\section*{Grading a film for uniform deposited energy}

A vapour-deposited organotin film of thickness $h=$ 20 nm is lit from above at normal incidence, at a wavelength of 13.5 nm. Depth $z$ runs downward from the top surface. $F(z)$ is the energy per area that passes depth $z$ during the exposure, with $F(0)=F_0$, and $a(z)$ is the local absorption coefficient at this wavelength, with $a(0)=a_0$.

The model has no reflection at any interface, no scattering, an $a(z)$ that stays fixed during exposure, and energy deposited where it is absorbed. The energy deposited per volume is then
\begin{equation}
D(z)=-\frac{dF}{dz}=a(z)\,F(z). \label{eq:balance}
\end{equation}
Which $a(z)$ makes $D$ the same at every depth?

\subsection*{An attempt that is wrong}

\textbf{Wrong:} Light decays exponentially, so
\begin{equation}
F(z)=F_0e^{-a_0z}. \label{eq:slip}
\end{equation}
Setting $a(z)F(z)=a_0F_0$ gives the \textbf{wrong answer}
\begin{equation}
a_{\mathrm w}(z)=a_0e^{a_0z}. \label{eq:wrong}
\end{equation}

\subsection*{The symptom}

\emph{Pause and predict: what do the absorbed and transmitted fractions add up to in this attempt?}

A uniform $D=a_0F_0$ absorbs the fraction $a_0h$, while \eqref{eq:slip} transmits $e^{-a_0h}$. For $a_0h>0$,
\begin{equation}
a_0h+e^{-a_0h}>1 .
\end{equation}
The absorbed and transmitted energies would together exceed the energy the film receives.

\subsection*{The faulty line}

\emph{Pause and predict: which line used a constant coefficient?}

It is \eqref{eq:slip}. Integrating \eqref{eq:balance} for a graded film gives instead
\begin{equation}
F(z)=F_0\exp\left(-\int_0^z a(s)\,ds\right), \label{eq:graded}
\end{equation}
which reduces to \eqref{eq:slip} when $a(s)=a_0$ throughout.

\subsection*{The mended derivation}

\emph{Pause and predict: if every layer of equal thickness takes the same energy, what shape has $F(z)$?}

A straight line. With $D=a_0F_0$ at every depth, \eqref{eq:balance} becomes $dF/dz=-a_0F_0$, so
\begin{equation}
F(z)=F_0(1-a_0z).
\end{equation}
Dividing $D$ by $F(z)$ gives
\begin{equation}
a(z)=\frac{a_0}{1-a_0z},\qquad 0\le z\le h<\frac{1}{a_0}. \label{eq:right}
\end{equation}
The bound on $h$ keeps $F$ positive and $a$ finite down to the bottom. The absorbed fraction is
\begin{equation}
\frac{F_0-F(h)}{F_0}=a_0h,
\end{equation}
and the transmitted fraction $1-a_0h$ completes the energy balance.

\subsection*{The size of the error}

Take an assumed $a_0=$ 20 $\mu$m$^{-1}$. Then $1/a_0=$ 50 nm, which exceeds $h$, and $a_0h=$ 0.400. At the bottom, \eqref{eq:right} requires 33.3 $\mu$m$^{-1}$, whereas \eqref{eq:wrong} supplies 29.8 $\mu$m$^{-1}$, too little by 10.5\%.

\emph{Pause and predict: if the film is built to the wrong profile, where is it underexposed?}

Inserting \eqref{eq:wrong} into \eqref{eq:graded} gives the energy it really receives:
\begin{equation}
\frac{D_{\mathrm w}(z)}{a_0F_0}=\exp\left(1+a_0z-e^{a_0z}\right).
\end{equation}
The exponent has slope $a_0(1-e^{a_0z})$, which is negative for $z>0$, so the deposited energy falls with depth. At the bottom of this model film it is 8.77\% below its value at the top. The absorbed fraction is $1-\exp(1-e^{a_0h})=$ 0.388, instead of 0.400.

Inserting a profile $a(z)$ into \eqref{eq:graded} and multiplying by $a(z)$, as \eqref{eq:balance} requires, gives the deposited energy plotted here against depth, with $a_0=$ 20 $\mu$m$^{-1}$ and $h=$ 20 nm held fixed. The profile \eqref{eq:right} gives a level line, while the wrong profile \eqref{eq:wrong} stays close to it near the top and sags towards the bottom. An ungraded film with $a=a_0$ throughout falls much further, to 33.0\% below its top value.

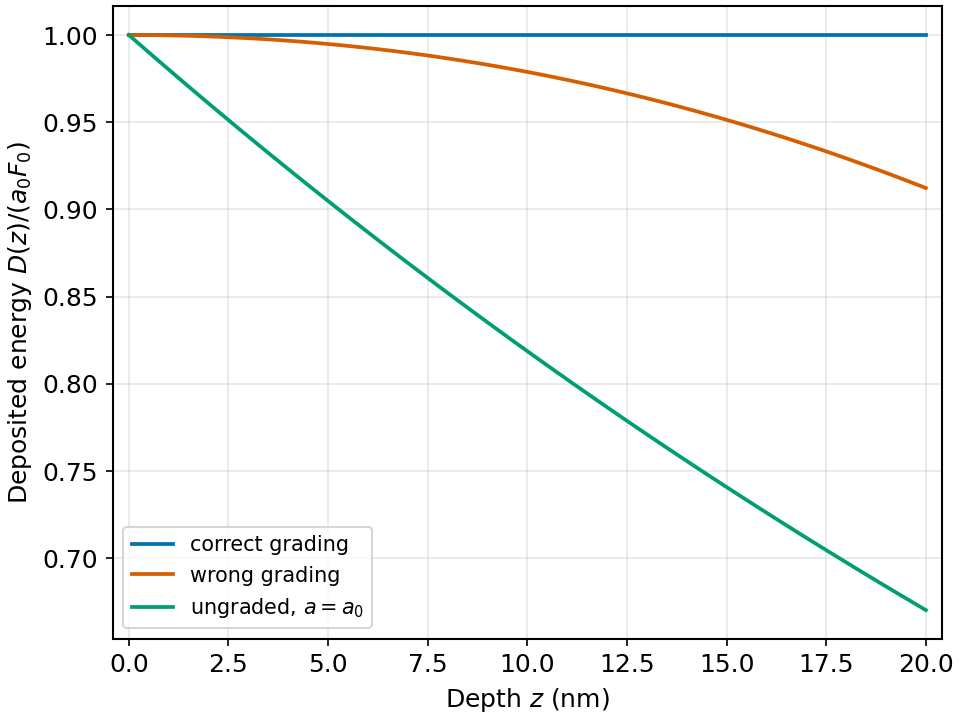

